# Template area at which one more hole appears

## Result

A template of open area $A$ is filled with a cylinder-forming block copolymer. The cylinders stand upright, and each becomes one hole. Let $n\ge 1$ be the number of holes, and let the $n$ cylinders share the area equally. Let $A_0$ be the area per cylinder at which the free energy per chain is lowest. The state with $n+1$ holes takes over from the state with $n$ holes at

$$
\boxed{\;\frac{A_{n\to n+1}}{A_0}=\Big[\,2n(n+1)\big(\sqrt{n+1}-\sqrt{n}\big)\Big]^{2/3}\;}
$$

Below this area $n$ holes have the lower free energy, and above it $n+1$ holes have. The ratio is 1.40 for the change from one hole to two, and 2.44 for the change from two to three.

The free energy per chain in a cell of area $A/n$ is taken as

$$
F(x)=\frac{F_0}{3}\left(x^2+\frac{2}{x}\right),\qquad x=\sqrt{\frac{A}{nA_0}} .
$$

Here $x$ is the linear size of a cell relative to its preferred size. The term in $x^2$ is chain stretching, and the term in $1/x$ is the energy of the interface between the blocks. The derivative $F'(x)=\tfrac{2}{3}F_0(x-x^{-2})$ vanishes at $x=1$, where $F=F_0>0$. Energies of the template wall and of the cell shape are left out.

Below, $a=A/A_0$ is the reduced template area and $a_n$ is its value at the change from $n$ to $n+1$ holes.

| Change | $a_n$ | $x$ before | $x$ after | $F/F_0$ at the change |
|---|---|---|---|---|
| 1 → 2 | 1.40 | 1.18 | 0.837 | 1.030 |
| 2 → 3 | 2.44 | 1.10 | 0.902 | 1.010 |
| 3 → 4 | 3.46 | 1.07 | 0.930 | 1.005 |

## Two to three holes in a slot

Take a rectangular slot of width $w=$ 50 nm and length $L$, with the holes in one row. The model copolymer has an assumed preferred cell area $A_0=$ 2000 nm². Since $A=wL$, the change from $n$ to $n+1$ holes occurs at the length

$$
L_{n\to n+1}=\frac{a_nA_0}{w}.
$$

For this model system:

- One hole gives way to two at $L=$ 56.0 nm.
- Two holes give way to three at $L=$ 97.6 nm.
- Three holes give way to four at $L=$ 138 nm.

Two holes therefore have the lowest free energy over a length range of 41.6 nm. At the change to three holes, the length of slot per hole drops from 48.8 nm to 32.5 nm. The preferred length per hole, $A_0/w$, is 40 nm and lies between these two values.

A slot with two cells of preferred area has $L=2A_0/w=$ 80 nm. From there the margin is 17.6 nm towards three holes and 24.0 nm towards one hole. The margin against an extra hole is the smaller one.

The width enters through the product $wL$. If the slot is 1 nm wider and $A_0$ is unchanged, the length for the change from two to three holes falls by 1.91 nm.

## First derivation: free energies compared at fixed area

**Step 1: the number of chains does not depend on the number of holes.** The film has a fixed height and a fixed chain density. A template of area $A$ then holds the same number of chains $N$ whether they form $n$ or $n+1$ cylinders. The total free energy is $N$ times the free energy per chain, so the state with the lower free energy per chain also has the lower total.

**Step 2: write the free energy for each count.** With $x^2=a/n$,

$$
F_n(a)=\frac{F_0}{3}\left(\frac{a}{n}+2\sqrt{\frac{n}{a}}\right).
$$

An added hole lowers the stretching term, because the cells become smaller. It raises the interface term, because there is more interface per chain.

**Step 3: subtract.** Using $\frac1{n+1}-\frac1n=-\frac1{n(n+1)}$,

$$
\Delta_n(a)=F_{n+1}-F_n=\frac{F_0}{3}\left[-\frac{a}{n(n+1)}+\frac{2(\sqrt{n+1}-\sqrt n)}{\sqrt a}\right].
$$

Both terms in the bracket decrease as $a$ grows. The difference runs from $+\infty$ at $a\to0$ to $-\infty$ at $a\to\infty$, so it has one zero. It is positive below the zero, where $n$ holes are favoured, and negative above it, where $n+1$ holes are favoured.

**Step 4: find the zero.** Setting $\Delta_n=0$ and multiplying by $n(n+1)\sqrt a$ gives

$$
a^{3/2}=2n(n+1)\big(\sqrt{n+1}-\sqrt n\big).
$$

Raising both sides to the power $2/3$ gives the stated result.

Which of the states with one, two or three holes has the lowest free energy at a given template area? The plot shows $F_n/F_0$ against $a$ for these three counts, with equal cells and no wall or cell-shape energies. The lowest curve changes from one hole to two at $a_1=$ 1.40 and from two holes to three at $a_2=$ 2.44.

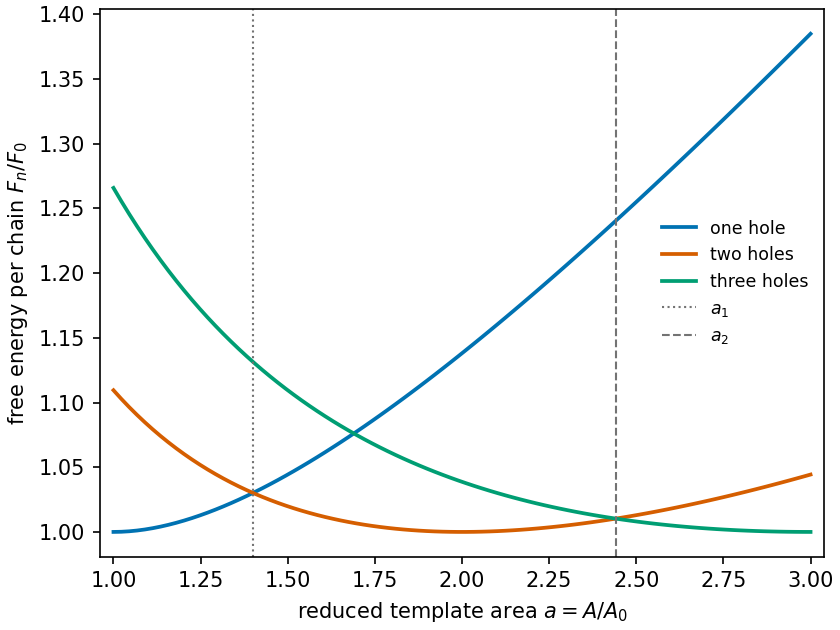

**Step 5: compare with all other counts.** It remains to show that no third count has a lower free energy at the change. Multiplying and dividing by $\sqrt{n+1}+\sqrt n$ turns the condition into

$$
a_n^{3/2}=\frac{2n(n+1)}{\sqrt n+\sqrt{n+1}},
\qquad
\frac{2}{a_n^{3/2}}=\frac{1}{\sqrt n\,(n+1)}+\frac{1}{n\sqrt{n+1}} .
$$

Both terms on the right of the second equation decrease with $n$, so $a_n$ increases with $n$. Take an area with $a_{n-1}<a<a_n$, where the lower bound is replaced by 0 for $n=1$.

- For every $m\ge n$, $a<a_m$, so $F_{m+1}>F_m$. Adding holes beyond $n$ raises the free energy.
- For every $m$ with $1\le m\le n-1$, $a>a_m$, so $F_{m+1}<F_m$. Adding holes up to $n$ lowers it.

Hence $n$ holes have the lowest free energy of all states with equal cells and at least one hole. As $a$ increases through $a_n$, the count with the lowest free energy rises by one. ∎

## Second derivation: work done against the forces in a cell

This derivation starts from force laws. It needs neither the value of $F_0$ nor the expression for $F(x)$.

**Step 1: the two forces.** Let $s$ be the relative linear size of a cell. Forces here are energies per chain per unit of the dimensionless coordinate $s$.

*Stretching.* A chain acts as a linear spring with zero rest length, and its extension is proportional to the cell size. It pulls the cell inwards with a force $ks$, where $k>0$.

*Interface.* The composition is fixed, so the radius of the cylinder is proportional to $s$. Per unit height, the interface area of a cell is proportional to $s$ and its number of chains to $s^2$. The interface area per chain is therefore proportional to $1/s$. With a constant interfacial tension the energy per chain is $b/s$, with $b>0$. The interface pushes the cell outwards with the force

$$
-\frac{d}{ds}\frac{b}{s}=\frac{b}{s^2}.
$$

*Balance.* At the preferred size $s=1$ the two forces cancel, so $b=k$. The external force needed to hold a cell at size $s$ is

$$
g(s)=k\left(s-\frac1{s^2}\right).
$$

**Step 2: the work between the two states.** At a given template area the relative cell sizes are

$$
x=\sqrt{\frac{a}{n}}\quad\text{for }n\text{ holes},\qquad
y=\sqrt{\frac{a}{n+1}}\quad\text{for }n+1\text{ holes},
$$

and $x>y$. The free energy per chain depends on the cell size alone. Its difference between the two states can therefore be found in a large array of equal cells without a template, whose cell size is changed reversibly from $y$ to $x$. This path avoids fractional numbers of holes in the template. The work per chain is

$$
W=k\int_y^x\left(s-\frac1{s^2}\right)ds
=k\left[\frac{x^2-y^2}{2}-\left(\frac1y-\frac1x\right)\right].
$$

Taking out the common factor $x-y$,

$$
W=k(x-y)\left[\frac{x+y}{2}-\frac1{xy}\right].
$$

The bracket has a direct meaning. The average of $s$ between $y$ and $x$ is $(x+y)/2$, and the average of $1/s^2$ over the same interval is $1/(xy)$. The work vanishes when the average inward force equals the average outward force.

**Step 3: the condition for the change.** The work $W$ is the free energy per chain with $n$ holes minus that with $n+1$ holes. Its sign is the sign of $xy(x+y)-2$. The two states have equal free energy when

$$
xy(x+y)=2 .
$$

**Step 4: return to the template area.** Inserting $x$ and $y$,

$$
xy(x+y)=\frac{a}{\sqrt{n(n+1)}}\left(\sqrt{\frac an}+\sqrt{\frac a{n+1}}\right)
=a^{3/2}\,\frac{\sqrt n+\sqrt{n+1}}{n(n+1)} .
$$

The right-hand side increases with $a$. Below the change $W<0$ and $n$ holes are favoured; above it $W>0$ and $n+1$ holes are favoured. Equating the expression to 2 gives

$$
a^{3/2}=\frac{2n(n+1)}{\sqrt n+\sqrt{n+1}}
=2n(n+1)\big(\sqrt{n+1}-\sqrt n\big),
$$

where the last step uses $(\sqrt{n+1}-\sqrt n)(\sqrt{n+1}+\sqrt n)=1$. The power $2/3$ again gives the stated result. The stiffness $k$ has dropped out. ∎

## Consequences

**The cells are too large before the change and too small after it.** Since $y<x$, the condition $xy(x+y)=2$ implies $2y^3<2<2x^3$, so $y<1<x$. In terms of area, $n<a_n<n+1$.

**Free energy at the change.** The condition gives $2/x=y(x+y)$. Inserting this in $F(x)$ yields

$$
\frac{F}{F_0}=\frac{x^2+xy+y^2}{3}.
$$

For the change from two to three holes, this is 1.03 percent above the lowest value $F_0$.

**The change comes before the midpoint.** Let $m=n+\tfrac12$ and $e=1/(2m)$, so that $0<e\le\tfrac13$. The result becomes

$$
\frac{a_n}{m}=\left[\frac{1-e^2}{q}\right]^{2/3},\qquad
q=\frac{\sqrt{1+e}+\sqrt{1-e}}{2}.
$$

Squaring $q$ and using $\sqrt{1-e^2}\ge1-e^2$ gives

$$
q^2=\frac{1+\sqrt{1-e^2}}{2}\ \ge\ 1-\frac{e^2}{2}\ >\ (1-e^2)^2 .
$$

The last inequality holds because the difference of its two sides is $e^2(\tfrac32-e^2)>0$. Hence $q>1-e^2$ and $a_n<n+\tfrac12$. For large $n$, the expansion $q=1-e^2/8+\dots$ gives

$$
a_n=m-\frac{7}{48\,m}+\dots,
$$

so the change approaches the midpoint from below.

**Shift caused by a wall or shape energy.** Suppose that these energies raise the state with $n+1$ holes by $\varepsilon F_0$ per chain relative to the state with $n$ holes, with $\varepsilon$ independent of $a$. The condition becomes $\Delta_n(a)+\varepsilon F_0=0$. At $a=a_n$ the slope of $\Delta_n$ is

$$
\frac{d\Delta_n}{da}=-\frac{F_0}{3}\left[\frac1{n(n+1)}+\frac{\sqrt{n+1}-\sqrt n}{a_n^{3/2}}\right]
=-\frac{F_0}{2n(n+1)},
$$

because the second term in the bracket is half the first. To first order in $\varepsilon$, the change moves by

$$
\delta a_n=2n(n+1)\,\varepsilon .
$$

A positive $\varepsilon$ delays the extra hole. With an assumed $\varepsilon=$ 0.005, the model slot changes from two to three holes at a length greater by 2.40 nm to first order. Solving the full condition gives 2.41 nm.

## What each route assumes

Both routes share these premises:

1. All cylinders in a template have equal cells, and the cells fill the area $A$.
2. Film height, chain density and copolymer composition are the same for both counts.
3. Wall and cell-shape energies are absent, or contribute equally per chain to both counts.
4. The observed count is the one with the lowest free energy. Barriers between counts and thermal fluctuations of the count are left out.

**The first route** assumes the free energy function $F(x)$, including the ratio 1:2 of its stretching and interface terms at $x=1$. It compares values of this function at one fixed template area. A constant added to the free energy per chain would cancel in $\Delta_n$.

**The second route** assumes a linear chain force, a constant interfacial tension and zero net force at the preferred cell size. It also assumes that cell size can be changed reversibly in a large array, with a free energy per chain that depends on size alone. The ratio of the two energy terms is then a consequence: integrating the forces gives $ks^2/2$ and $k/s$, which stand in the ratio 1:2 at $s=1$.

The shared premises enter both proofs. The agreement of the two routes therefore confirms the derivation from those premises, and does not test the premises themselves.